# Office hours: O atoms lost on the way down a quartz tube

**Lecturer:** Here is the problem. A remote plasma feeds O atoms, diluted in argon, through a model quartz tube into a chamber for atomic layer deposition. The plasma ends at the tube inlet, $x=0$, and the chamber begins at $x=L$.

| Quantity | Value |
|---|---|
| Tube radius $R$ | 15 mm |
| Tube length $L$ | 30 cm |
| Gas and wall temperature $T$ | 300 K |
| Pressure $p$, the same along the tube | 100 Pa |
| Total gas flow into the tube, O atoms included | 200 sccm |
| Mole fraction of O atoms at the inlet $x_0$ | 0.02 |
| Mass of an O atom $m$ | 15.999 amu |
| Wall recombination probability $\gamma$ | 0.001 (assumed) |
| Diffusion coefficient of O in the gas $D$ | 300 cm²/s (assumed) |

One sccm is one cubic centimetre per minute, counted at $T_s=$ 273.15 K and $p_s=$ 101325 Pa. The probability $\gamma$ is the chance that an O atom striking the wall is lost as an atom. Gas-phase recombination is set to zero.

- **(a)** What fraction of the O atoms reaches the chamber, and how many arrive per second?
- **(b)** What happens if the radius is doubled at the same gas flow and pressure?
- **(c)** Which gas flow, or which pressure, raises the fraction to 0.6?
- **(d)** How much does the answer to (a) change when diffusion is treated explicitly?

**Student:** With $\gamma$ at 0.001, a wall hit is almost harmless. Why should I expect a noticeable loss?

**Lecturer:** Because the loss depends on $\gamma$ times the number of hits. Let's count them. Take a Maxwell distribution at temperature $T$ and set $a=m/(2k_BT)$. With $n$ atoms per volume, the number striking unit wall area per unit time is

$$\Phi=n\int_0^\infty w\sqrt{\frac{a}{\pi}}\,e^{-aw^2}\,dw=\frac{n}{2\sqrt{\pi a}} .$$

The mean speed is

$$\bar v=\int_0^\infty 4\pi w^3\left(\frac{a}{\pi}\right)^{3/2}e^{-aw^2}\,dw=\frac{2}{\sqrt{\pi a}}=\sqrt{\frac{8k_BT}{\pi m}} .$$

Comparing the two gives $\Phi=n\bar v/4$, and the loss per wall area is $\gamma n\bar v/4$.

**Student:** I object to the Maxwell distribution. Atoms that recombine don't come back, so fewer atoms leave the wall than approach it.

**Lecturer:** Then let the approaching and the returning atoms each fill half a Maxwell distribution at $T$. If the approaching ones have density $h$, they carry the flux $h\bar v/2$. The returning ones have density $(1-\gamma)h$. The total density at the wall is $n=(2-\gamma)h$, so the loss flux is

$$\frac{\gamma h\bar v}{2}=\frac{\gamma}{1-\gamma/2}\,\frac{n\bar v}{4} .$$

Your objection multiplies the loss by $1/(1-\gamma/2)$, which is 1.0005 here. We take the limit of small $\gamma$ and set this factor to one.

**Student:** Fine. Now the tube.

**Lecturer:** Assume that $n$ is uniform over each cross-section, that the gas moves at one speed $u$, and that diffusion along the axis carries nothing. Consider a slice of thickness $dx$. In steady state, the drop in the flow of O atoms across the slice equals the loss on its wall:

$$-\pi R^2u\,dn=2\pi R\,dx\,\frac{\gamma n\bar v}{4} .$$

Dividing by $\pi R^2u\,n$ and integrating from $0$ to $L$ gives

$$\boxed{S=\frac{n(L)}{n(0)}=\exp\left(-\frac{\gamma\bar vL}{2Ru}\right)}$$

**Student:** Gas in a long tube can have a parabolic speed profile. Does that spoil the result?

**Lecturer:** Not while $n$ is uniform over the cross-section. For $u(r)=2u\,(1-r^2/R^2)$, the flow of atoms is

$$n\int_0^R 2u\left(1-\frac{r^2}{R^2}\right)2\pi r\,dr=\pi R^2u\,n .$$

The slice balance is unchanged, with $u$ now read as the mean speed.

**Student:** And when two O atoms become one O₂, the gas has fewer particles. Shouldn't $u$ drop along the tube?

**Lecturer:** It does. If every O atom recombined, the total particle flow would fall by the fraction $x_0/2$. At fixed $p$ and $T$ the speed falls by the same fraction, so by at most 0.010. We keep $u$ at its inlet value.

## Part (a)

**Student:** Then I need $\bar v$ and $u$. For the first I get $\bar v=$ 630 m/s. For the second, may I divide the sccm value by the cross-section?

**Lecturer:** First convert it to the actual pressure and temperature. With $Q_s$ the flow at standard conditions, the ideal gas law gives the actual volume flow

$$Q=Q_s\,\frac{p_s}{p}\,\frac{T}{T_s},\qquad u=\frac{Q}{\pi R^2} .$$

Here $Q_s$ is 200 cm³ per 60 s, or 3.33 cm³/s. The conversion gives $Q=$ 3710 cm³/s. The cross-section is 7.07 cm², so $u=$ 5.25 m/s.

**Student:** So the exponent, without its sign, is

(0.001 × 630 m/s × 0.300 m) / (2 × 0.0150 m × 5.25 m/s) = 1.20.

The metres and seconds cancel, and $S=$ 0.301. More than half of the atoms are gone!

**Lecturer:** Now look at the hits. The rate per atom is the wall flux times the wall area, divided by the number of atoms in the slice:

$$\frac{(n\bar v/4)\,2\pi R\,dx}{n\,\pi R^2\,dx}=\frac{\bar v}{2R} .$$

That is 2.10 × 10⁴ s⁻¹. The transit time $L/u$ is 57.2 ms. An atom that stayed in the gas for the whole transit would make 1200 wall hits on average. Multiply by $\gamma$ and you recover the exponent 1.20.

**Student:** And the number arriving per second?

**Lecturer:** The total particle flow follows from the standard conditions:

$$\dot N=\frac{p_sQ_s}{k_BT_s} .$$

This is 8.96 × 10¹⁹ s⁻¹. The tube receives $x_0\dot N=$ 1.79 × 10¹⁸ O atoms per second, and the chamber receives $x_0\dot NS=$ 5.39 × 10¹⁷ O atoms per second.

## Part (b)

**Student:** The formula has $R$ in the denominator. A wider tube must therefore transmit more.

**Lecturer:** At fixed $u$, yes. What have we fixed here?

**Student:** The gas flow and the pressure. So $u$ drops when the tube gets wider.

**Lecturer:** Substitute $u=Q/(\pi R^2)$:

$$\frac{\gamma\bar vL}{2Ru}=\frac{\pi\gamma\bar vRL}{2Q}=\frac{\gamma\bar v}{4}\,\frac{2\pi RL}{Q} .$$

At fixed $Q$, the exponent is proportional to the wall area $2\pi RL$. Doubling $R$ halves the hit rate but makes the transit four times as long. The exponent doubles, and the fraction becomes $S^2=$ 0.0906.

**Student:** So the wider tube transmits less, because the slower flow outweighs the rarer hits.

## Part (c)

**Student:** To raise the fraction, I'd send in more gas. At fixed pressure, $Q$ is proportional to $Q_s$.

**Lecturer:** Then the exponent is inversely proportional to $Q_s$. Call the present exponent $X$ and the target fraction $S'$. The condition is

$$X\,\frac{Q_s}{Q_s'}=\ln\frac{1}{S'},\qquad Q_s'=Q_s\,\frac{X}{\ln(1/S')} .$$

For $S'=$ 0.6, the required flow is 470 sccm, with the pressure held at 100 Pa.

**Student:** Could I lower the pressure instead? I don't see $p$ anywhere in the hit rate.

**Lecturer:** Correct, $\bar v/(2R)$ doesn't contain $p$. The pressure enters through the transit time. At fixed $Q_s$ and $T$, the speed goes as $1/p$, so the exponent goes as $p$. The same target then requires

$$p'=p\,\frac{\ln(1/S')}{X},$$

which is 42.5 Pa at the original 200 sccm. Both routes shorten the transit by the same factor. Throughout, $\gamma$ keeps its assumed value.

The plot below shows the fraction $S$ from the boxed formula against the gas flow $Q_s$, for the original tube radius and for twice that radius, with the pressure held at 100 Pa and $L$, $T$ and $\gamma$ as in the table. At every flow shown the wider tube transmits less. It reaches the target $S'=$ 0.6 only at 940 sccm, twice the 470 sccm that the original tube needs.

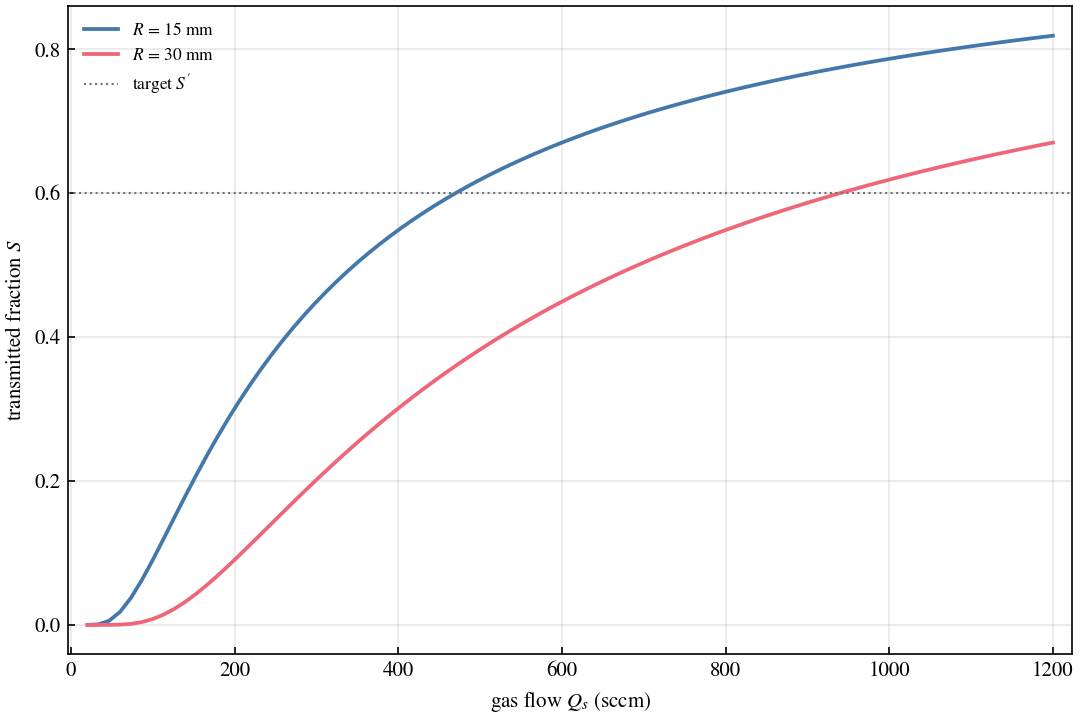

## Part (d)

**Student:** Here's my main complaint. An atom on the axis must diffuse to the wall before it can recombine there. You assumed uniform $n$ without showing it.

**Lecturer:** Then drop that assumption, and restore axial diffusion too. Keep one speed $u$ over the cross-section. The steady balance is

$$u\,\frac{\partial n}{\partial x}=D\left(\frac{\partial^2n}{\partial r^2}+\frac1r\frac{\partial n}{\partial r}+\frac{\partial^2n}{\partial x^2}\right),\qquad -D\left.\frac{\partial n}{\partial r}\right|_{r=R}=\frac{\gamma\bar v}{4}\,n(R) .$$

Try $n\propto J_0(\beta r/R)\,e^{-\kappa x}$, where $J_0$ and $J_1$ are Bessel functions. The wall condition becomes

$$\beta J_1(\beta)=B\,J_0(\beta),\qquad B=\frac{\gamma\bar vR}{4D},$$

and the balance in the gas becomes

$$D\kappa^2+u\kappa=\frac{D\beta^2}{R^2} .$$

**Student:** Which roots do we take?

**Lecturer:** The smallest positive $\beta$, with the inlet profile taken to have this shape. We also let the tube continue beyond $x=L$ with the same wall and flow, so that the density must decay downstream and $\kappa$ is positive:

$$\kappa=\frac{-u+\sqrt{u^2+4D^2\beta^2/R^2}}{2D} .$$

**Student:** Does this contain the old formula?

**Lecturer:** For small $B$, use $J_1(\beta)\approx\beta/2$ and $J_0(\beta)\approx1$. Then $\beta^2\approx2B$, and $D\beta^2/R^2$ becomes $\gamma\bar v/(2R)$. If $D\kappa^2$ is also dropped, $\kappa=\gamma\bar v/(2Ru)$, which is the boxed result.

**Student:** And with our numbers?

**Lecturer:** We have $B=$ 0.0788, $\beta=$ 0.393 and $\kappa=$ 3.84 m⁻¹. The transmitted fraction is $e^{-\kappa L}=$ 0.316, compared with 0.301 from the simple formula. That is a relative increase of 5.0 percent.

**Student:** Why an increase?

**Lecturer:** There are two reasons, both visible in the equations. First, $J_0(\beta r/R)$ falls from the axis to the wall, so the density at the wall is below the average over the cross-section, and the loss per atom is smaller. Second, $D\kappa^2$ is positive, so $u\kappa$ is smaller than $D\beta^2/R^2$: diffusion down the density gradient helps carry atoms toward the exit.

**Student:** Then my answer to (a) is $S=$ 0.301 in the plug-flow model, and explicit diffusion with the assumed $D$ changes it to 0.316.